Dear colleague,

A pulse propagator can be written as one exponential or as an ordered product of exponentials. The problems below build the product form, due to Wilcox, link it to the Magnus terms, and apply it to a bond stretch driven by an infrared pulse.

**Conventions.** The operators are finite matrices, $[P,Q]=PQ-QP$, and $\mathrm{ad}_P Q=[P,Q]$. The propagator obeys

$$\frac{dU}{dt}=\lambda A(t)\,U,\qquad U(0)=1,$$

with $A$ piecewise continuous on a bounded time interval, and $\lambda$ counts orders. For a Hamiltonian $H$, $\lambda A=-iH/\hbar$. A prime denotes a time derivative, and $O(\lambda^n)$ refers to $\lambda\to0$ at fixed time.

## Problem 1: differentiating an exponential

Let $Z(t)$ be a differentiable matrix that need not commute with $Z'$. Find $(e^{Z})'e^{-Z}$ as a series of commutators.

**Solution.** Introduce a number $x$ and define $G(x)=(\partial_t e^{xZ})\,e^{-xZ}$, so that $G(0)=0$ and $G(1)$ is the wanted quantity. Since $\partial_x e^{xZ}=e^{xZ}Z$,

$$\partial_x G=\big[(\partial_t e^{xZ})Z+e^{xZ}Z'\big]e^{-xZ}-(\partial_t e^{xZ})Ze^{-xZ}=e^{xZ}Z'e^{-xZ}.$$

For any matrix $Q$ that does not depend on $x$, the derivative of $e^{xZ}Qe^{-xZ}$ with respect to $x$ is $[Z,\,e^{xZ}Qe^{-xZ}]$. Its Taylor series is therefore

$$e^{xZ}Qe^{-xZ}=\sum_{k\ge0}\frac{x^k}{k!}\,\mathrm{ad}_Z^k Q .$$

Put $Q=Z'$ and integrate from $x=0$ to $1$:

$$(e^{Z})'e^{-Z}=Z'+\tfrac12[Z,Z']+\tfrac16[Z,[Z,Z']]+\dots$$

## Problem 2: the first three Wilcox exponents

Write

$$U=e^{\lambda W_1}e^{\lambda^2W_2}e^{\lambda^3W_3}\cdots,\qquad W_n(0)=0,$$

and find the equations for $W_1$, $W_2$ and $W_3$. What order of error remains if the product stops after $e^{\lambda^kW_k}$?

**Solution.** Form $U'U^{-1}$, which must equal $\lambda A$. Each factor contributes its own logarithmic derivative, conjugated by the factors to its left. Through third order,

$$\lambda A=\lambda W_1'+\tfrac{\lambda^2}{2}[W_1,W_1']+\tfrac{\lambda^3}{6}[W_1,[W_1,W_1']]+\lambda^2W_2'+\lambda^3[W_1,W_2']+\lambda^3W_3'+O(\lambda^4).$$

The term $\lambda^3[W_1,W_2']$ comes from conjugating $\lambda^2W_2'$ by $e^{\lambda W_1}$. Compare powers of $\lambda$.

- First order: $W_1'=A$.
- Second order: $W_2'=-\tfrac12[W_1,A]$.
- Third order: $W_3'=-[W_1,W_2']-\tfrac16[W_1,[W_1,A]]=\left(\tfrac12-\tfrac16\right)[W_1,[W_1,A]]$.

Hence

$$\boxed{W_1'=A,\qquad W_2'=-\tfrac12[W_1,A],\qquad W_3'=\tfrac13[W_1,[W_1,A]]}$$

At order $n$ the new unknown enters as $W_n'$ alone, next to terms built from lower exponents, so the procedure continues to any order.

Let $V$ be the product stopped after $k$ factors. Its exponents were chosen so that $V'V^{-1}=\lambda A+O(\lambda^{k+1})$. Then

$$(U^{-1}V)'=U^{-1}\big(V'V^{-1}-\lambda A\big)V=O(\lambda^{k+1}),$$

and $U^{-1}V=1$ at $t=0$, so $V=U+O(\lambda^{k+1})$.

If $A$ is anti-Hermitian and $\lambda$ is real, the three exponents are anti-Hermitian too, because a commutator of anti-Hermitian matrices is anti-Hermitian. The product stopped after one, two or three factors is then unitary, and its populations sum to one.

## Problem 3: the link to Magnus

The Magnus form is $U=\exp(\lambda\Omega_1+\lambda^2\Omega_2+\lambda^3\Omega_3+\dots)$ with $\Omega_n(0)=0$. Express $W_1$, $W_2$ and $W_3$ through the $\Omega_n$.

**Solution.** Put $Z=\lambda\Omega_1+\lambda^2\Omega_2+\lambda^3\Omega_3+\dots$ into the series of Problem 1 and set the result equal to $\lambda A$. The first two orders give

$$\Omega_1'=A,\qquad \Omega_2'=-\tfrac12[\Omega_1,A].$$

These are the equations and initial values of $W_1$ and $W_2$, so $W_1=\Omega_1$ and $W_2=\Omega_2$. The third order gives

$$\Omega_3'=-\tfrac12[\Omega_1,\Omega_2']-\tfrac12[\Omega_2,A]-\tfrac16[\Omega_1,[\Omega_1,A]]=-\tfrac12[\Omega_2,A]+\tfrac1{12}[\Omega_1,[\Omega_1,A]].$$

Now differentiate the combination $\Omega_3-\tfrac12[\Omega_1,\Omega_2]$. The derivative of its commutator part is

$$-\tfrac12[A,\Omega_2]-\tfrac12[\Omega_1,\Omega_2']=\tfrac12[\Omega_2,A]+\tfrac14[\Omega_1,[\Omega_1,A]].$$

Adding $\Omega_3'$ cancels the terms with $[\Omega_2,A]$ and leaves $\left(\tfrac1{12}+\tfrac14\right)[\Omega_1,[\Omega_1,A]]=\tfrac13[\Omega_1,[\Omega_1,A]]$, which is $W_3'$. Both sides vanish at $t=0$, so

$$\boxed{W_1=\Omega_1,\qquad W_2=\Omega_2,\qquad W_3=\Omega_3-\tfrac12[\Omega_1,\Omega_2]}$$

The two forms share their first two exponents. The third differs by the commutator that arises when separate exponentials are merged into one.

## Problem 4: two constant steps and the Zassenhaus formula

Let $A=Y$ for $0\le t<1$ and $A=X$ for $1\le t\le2$, with constant matrices $X$ and $Y$. Find the Wilcox exponents at $t=2$ and compare them with the Zassenhaus formula.

**Solution.** The later step stands on the left, so $U(2)=e^{\lambda X}e^{\lambda Y}$. During the first step $W_1=tY$ commutes with $A=Y$, and $W_2=W_3=0$. During the second step let $r=t-1$. Then $W_1=Y+rX$ and $[W_1,A]=[Y,X]=-[X,Y]$. Integration over $r$ from $0$ to $1$ gives

$$W_1=X+Y,\qquad W_2=\tfrac12[X,Y],\qquad W_3=-\tfrac13[Y,[X,Y]]-\tfrac16[X,[X,Y]].$$

Move the second and third factors to the other side. Their inverses commute through the orders kept, since their commutator starts at $\lambda^5$:

$$e^{\lambda(X+Y)}=e^{\lambda X}e^{\lambda Y}\,e^{-\frac{\lambda^2}{2}[X,Y]}\,e^{\frac{\lambda^3}{6}\left(2[Y,[X,Y]]+[X,[X,Y]]\right)}+O(\lambda^4).$$

This is the Zassenhaus formula through third order. It follows from the Wilcox product for a two-step $A$, and the Wilcox product extends it to an $A(t)$ that varies continuously. In this sense it is the continuous analogue.

## Problem 5: an infrared pulse on an anharmonic stretch

Consider a model of one Si–H stretch on a hydrogen-terminated silicon surface, with three vibrational levels $v=0,1,2$. The carrier frequency $\omega$ is resonant with $0\to1$, and the $1\to2$ frequency is $\omega-\chi$. The dipole along the field couples neighbouring levels, with elements $d$ for $0\leftrightarrow1$ and $\sqrt2\,d$ for $1\leftrightarrow2$. The field is $-F\cos\omega t$ during a square pulse of duration $T=2\pi/\chi$. Find $W_1$ and $W_2$ at the end of the pulse in the interaction picture.

**Solution.** The coupling energy is minus dipole times field. In the rotating-wave approximation, terms oscillating near $2\omega$ are dropped. With $\tau=t/T$ and $\theta=dFT/(2\hbar)$,

$$\frac{dU}{d\tau}=-i\theta\,h(\tau)\,U,\qquad h=|1\rangle\langle0|+\sqrt2\,e^{-2\pi i\tau}|2\rangle\langle1|+\text{h.c.}$$

Thus $A=-ih$, and $\theta$ takes the place of $\lambda$. Define

$$f(\tau)=\int_0^\tau e^{-2\pi i\tau'}d\tau'=\frac{1-e^{-2\pi i\tau}}{2\pi i}.$$

Then $W_1(\tau)=-iK(\tau)$, where $K=\tau|1\rangle\langle0|+\sqrt2 f|2\rangle\langle1|+\text{h.c.}$ Because $f(1)=0$, the first-order $1\leftrightarrow2$ coupling averages out:

$$W_1(1)=-i\big(|1\rangle\langle0|+|0\rangle\langle1|\big).$$

For the second order, $W_2'=-\tfrac12(-i)^2[K,h]=\tfrac12[K,h]$. With $u=\tau e^{-2\pi i\tau}-f$ and $q=\tfrac2\pi(1-\cos2\pi\tau)$, multiplication gives

$$[K,h]=-\sqrt2\,u\,|2\rangle\langle0|+\sqrt2\,u^*|0\rangle\langle2|+iq\big(|2\rangle\langle2|-|1\rangle\langle1|\big).$$

Over the pulse, $\int_0^1u\,d\tau=i/\pi$ and $\int_0^1q\,d\tau=2/\pi$. Therefore

$$W_2(1)=\frac i\pi\Big[|2\rangle\langle2|-|1\rangle\langle1|-\tfrac1{\sqrt2}\big(|2\rangle\langle0|+|0\rangle\langle2|\big)\Big].$$

Read as $\theta^2W_2=-iH_2T/\hbar$, this defines a second-order effective Hamiltonian $H_2$. It raises $v=1$ by $\hbar\theta^2/(\pi T)$, lowers $v=2$ by the same amount, and couples $v=0$ directly to $v=2$.

## Problem 6: the third exponent of the pulse

Find $W_3(1)$ and $\Omega_3(1)$ for the same pulse, and explain why they differ in form.

**Solution.** Here $W_3'=\tfrac13(-i)^3[K,[K,h]]=\tfrac i3[K,[K,h]]$. The double commutator is Hermitian, and its nonzero elements below the diagonal are

$$[K,[K,h]]_{10}=iq\tau-2f^*u,\qquad [K,[K,h]]_{21}=\sqrt2\,(\tau u-2iqf).$$

Their integrals over the pulse are

$$\frac{3}{2\pi^2}+\frac{3i}{2\pi}\qquad\text{and}\qquad\sqrt2\left(-\frac{9}{4\pi^2}+\frac{3i}{4\pi}\right).$$

Multiplying by $i/3$,

$$(W_3)_{10}=-\frac1{2\pi}+\frac{i}{2\pi^2},\qquad (W_3)_{21}=-\frac{\sqrt2}{4\pi}-\frac{3\sqrt2\,i}{4\pi^2}.$$

The elements above the diagonal follow from $W_3^\dagger=-W_3$. Next, $\tfrac12[\Omega_1,\Omega_2]$ has the elements $\tfrac1{2\pi}$ at position $10$ and $\tfrac{\sqrt2}{4\pi}$ at position $21$. Adding it to $W_3$ removes the real parts:

$$\Omega_3(1)=\frac{i}{4\pi^2}\Big[2\big(|1\rangle\langle0|+|0\rangle\langle1|\big)-3\sqrt2\big(|2\rangle\langle1|+|1\rangle\langle2|\big)\Big].$$

A symmetry explains the cancellation. The pulse satisfies $h(\tau)^{\mathsf T}=h(1-\tau)$. Transposing the time-ordered product reverses its factors, and this relation restores the original sequence, so $U(1)$ is a symmetric matrix for every $\theta$. Its logarithm near $\theta=0$ is then symmetric order by order, and so is each $\Omega_n(1)$. The commutator of two symmetric matrices is antisymmetric. The real, antisymmetric part of $W_3$ is thus $-\tfrac12[\Omega_1,\Omega_2]$. It resembles a drive shifted in phase by a quarter cycle, but it stems from the ordering of the factors and is absent from the Magnus exponent.

## Problem 7: numbers for the model pulse

Take an assumed anharmonic shift $\chi/(2\pi c)$ of 70 cm⁻¹, an assumed dipole element $d=e\ell$ with $\ell$ = 0.04 Å, and an assumed field amplitude $F$ of 2 × 10⁸ V/m at the bond. Compare the truncated products with the full propagator of the three-level model, starting from $v=0$.

**Solution.** The pulse lasts $T$ = 0.477 ps, and $\theta$ = 0.290. The second-order shift of $v=1$, divided by $hc$, is 0.297 cm⁻¹.

The full propagator has a closed form. Let $D(\tau)=\mathrm{diag}(1,1,e^{-2\pi i\tau})$ and $M=h(0)$, so that $h=DMD^\dagger$. Writing $U=D\tilde U$ gives

$$\frac{d\tilde U}{d\tau}=-i\big(\theta M-2\pi|2\rangle\langle2|\big)\tilde U.$$

The bracket is constant and $D(1)=1$, hence

$$U(1)=\exp\!\big[-i(\theta M-2\pi|2\rangle\langle2|)\big].$$

The table lists the populations $P_1$ and $P_2$ after the pulse. The deviation $\Delta$ is the square root of the sum of $|V_{jk}-U_{jk}|^2$ over all elements, where $V$ is the approximate propagator. No single transition amplitude can be wrong by more than $\Delta$.

| Propagator at $\tau=1$ | $P_1$ | $P_2$ | $\Delta$ |
|---|---|---|---|
| full three-level model | 0.080863 | 3.39 × 10⁻⁴ | 0 |
| $e^{\theta W_1}$ | 0.081541 | 0 | 0.0459 |
| $e^{\theta W_1}e^{\theta^2W_2}$ | 0.081512 | 3.56 × 10⁻⁴ | 0.00774 |
| $e^{\theta W_1}e^{\theta^2W_2}e^{\theta^3W_3}$ | 0.080796 | 3.56 × 10⁻⁴ | 0.00153 |
| same, with $\Omega_3$ in place of $W_3$ | 0.080840 | 3.56 × 10⁻⁴ | 0.00677 |

Each further Wilcox factor lowers $\Delta$ for this pulse. Putting the Magnus term $\Omega_3$ into the product gives a larger $\Delta$ than the correct $W_3$, because the commutator $-\tfrac12[\Omega_1,\Omega_2]$ is then missing at third order.

The orders can be read from weaker pulses. When $\theta$ is halved from 0.02 to 0.01, $\Delta$ falls by a factor of 16.0 for the correct three-factor product, close to $2^4$. With $\Omega_3$ in place of $W_3$ the factor is 8.00, close to $2^3$.

The error estimate of Problem 2, $V=U+O(\lambda^{k+1})$, is illustrated by plotting $\Delta$ against $\theta$ for the Wilcox products with one, two and three factors, with the pulse duration held at $T=2\pi/\chi$. On the logarithmic axes the curves approach straight lines of slope 2, 3 and 4 towards small $\theta$, so each further factor gains more the weaker the pulse. The vertical line marks the model pulse, $\theta$ = 0.290.

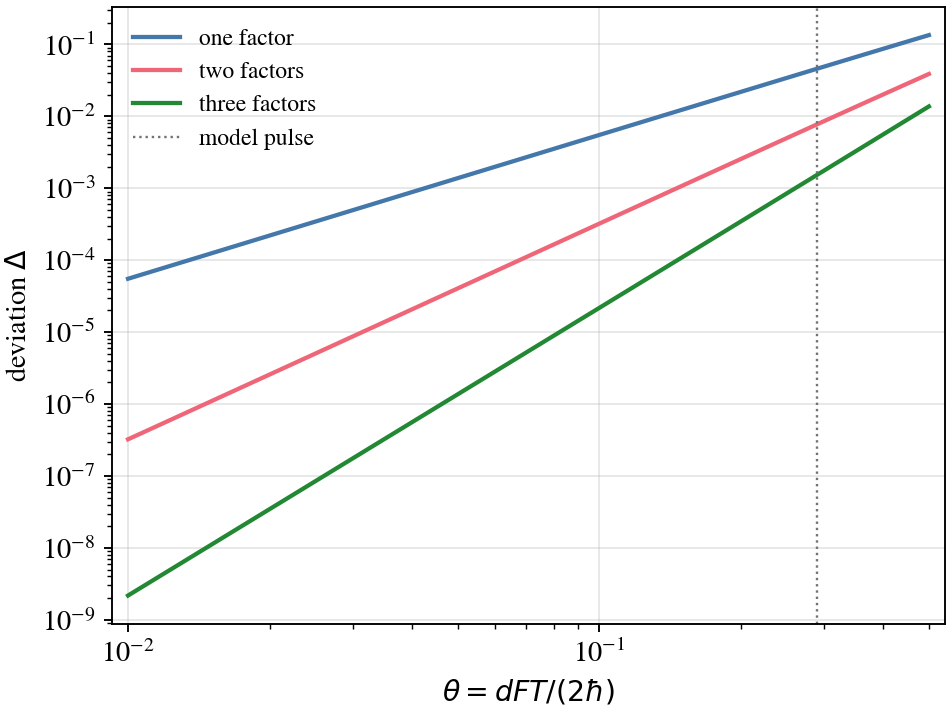

The leakage into $v=2$ also has a simple limit. The first exponent does not connect $v=0$ to $v=2$, even when squared, so the lowest-order amplitude is $\theta^2(W_2)_{20}=-i\theta^2/(\sqrt2\,\pi)$. Therefore

$$P_2=\frac{\theta^4}{2\pi^2}+O(\theta^5),$$

whose leading term is 3.56 × 10⁻⁴ for the model pulse. The first-order $1\to2$ coupling of this pulse averages to zero, yet the pulse populates $v=2$ at lowest order through the second Wilcox exponent.